Dear Hanna,

How does the electronic thermal conductivity $\kappa_e$ of a power rail at 380 K respond if we dirty, warm or cool the metal, one change at a time?

I use a model metal rail along a principal axis of its conductivity, without a magnetic field. Its assumed conductivity is $\sigma_0$ = 4 × 10⁷ S/m. All scattering is assumed elastic. An assumed share $p$ = 0.6 of the scattering rate at $T_0$ = 380 K grows in proportion to $T$; the rest is constant. I take $\sigma$ inversely proportional to the total rate and leave out heat carried by phonons.

**The link between heat and charge**

Elastic scattering lets electrons at each energy $E$ respond separately, with a conductivity function $\Sigma(E)$ that contains the Fermi surface and the scattering. For electron charge $-e$, electrochemical field $\mathcal E$ and temperature gradient $T'$, the force is $-e\mathcal E-(E-\mu)T'/T$. With

$$K_n=\int \Sigma(E)\,(E-\mu)^n\left(-\frac{\partial f}{\partial E}\right)dE,$$

where $f$ is the Fermi function, the charge and heat currents are

$$j=K_0\mathcal E+\frac{K_1}{eT}T',\qquad q=-\frac{K_1}{e}\mathcal E-\frac{K_2}{e^2T}T'.$$

Thermal conductivity is defined at $j=0$. Eliminating $\mathcal E$ gives

$$\kappa_e=\frac{K_2-K_1^2/K_0}{e^2T}.$$

For a degenerate metal I take $\Sigma$ smooth and nonzero at $\mu$ and keep the leading order in $k_BT$. Then $K_0=\sigma=\Sigma(\mu)$ and $K_2=(\pi^2/3)(k_BT)^2\Sigma(\mu)$, while $K_1^2/K_0$ is of order $T^4$ and drops out. Hence

$$\frac{\kappa_e}{\sigma T}=L_0=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2.$$

Its value is 2.44 × 10⁻⁸ W Ω/K². The shape of the Fermi surface cancels. The starting rail has $\kappa_e$ = 371 W/(m K).

**Prediction by reasoning**

*Dirty:* added elastic scatterers raise the total rate by 25 % at fixed $T$. Both conductivities must fall by the same factor.

*Warm or cool:* let $t=T/T_0$. The rate changes by the factor $1+p(t-1)$, so

$$\frac{\kappa_e}{\kappa_{e,0}}=y(t)=\frac{t}{1+p(t-1)}.$$

For $0<p<1$, the factor $t$ outpaces the rate. Warming therefore raises $\kappa_e$ although it lowers $\sigma$; cooling reverses both signs. The slope $y'(1)=1-p$ predicts a change of about 4.21 % for a step of 40 K either way. Since

$$y''(t)=-\frac{2p(1-p)}{[1+p(t-1)]^3}<0$$

over these steps, the rise must be smaller than this estimate and the fall larger.

**Prediction by calculation**

| Single change | Change in $\sigma$ (%) | Change in $\kappa_e$ (%) |
|---|---:|---:|
| Rate raised by 25 % | −20 | −20 |
| Warmed to 420 K | −5.94 | 3.96 |
| Cooled to 340 K | 6.74 | −4.49 |

So an electrical measurement predicts the relative change in $\kappa_e$ directly at fixed temperature. Between temperatures, multiply the conductivity ratio by $T/T_0$: in this model, that factor reverses the sign.

The two curves cross at $T_0$ = 380 K, where $\sigma$ is falling with temperature and $\kappa_e$ is rising. They show the change of each conductivity relative to the starting rail between 340 K and 420 K, with $p$ = 0.6 held fixed and no scatterers added.

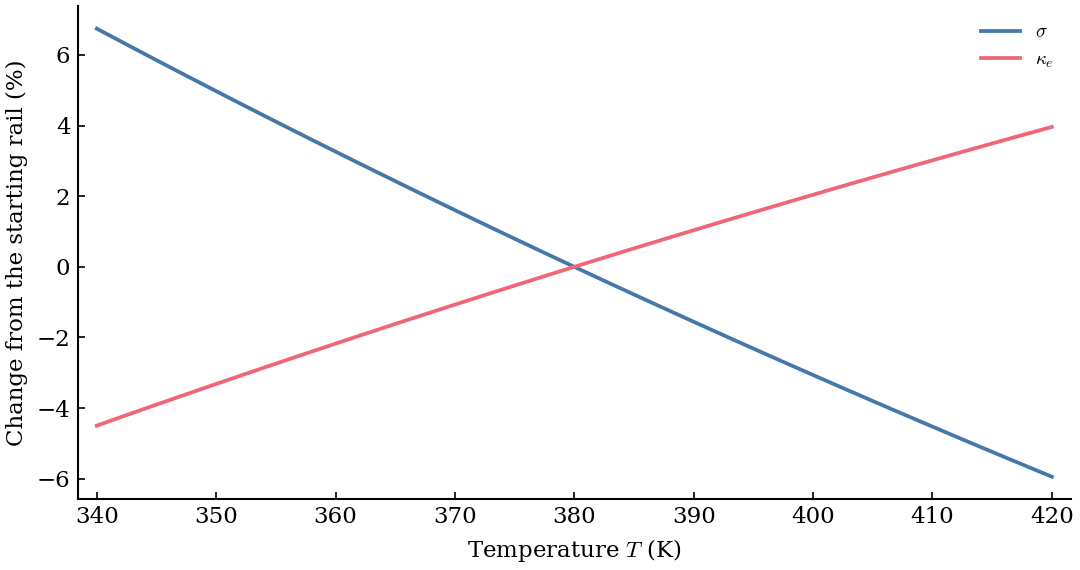

Yours,
Jonas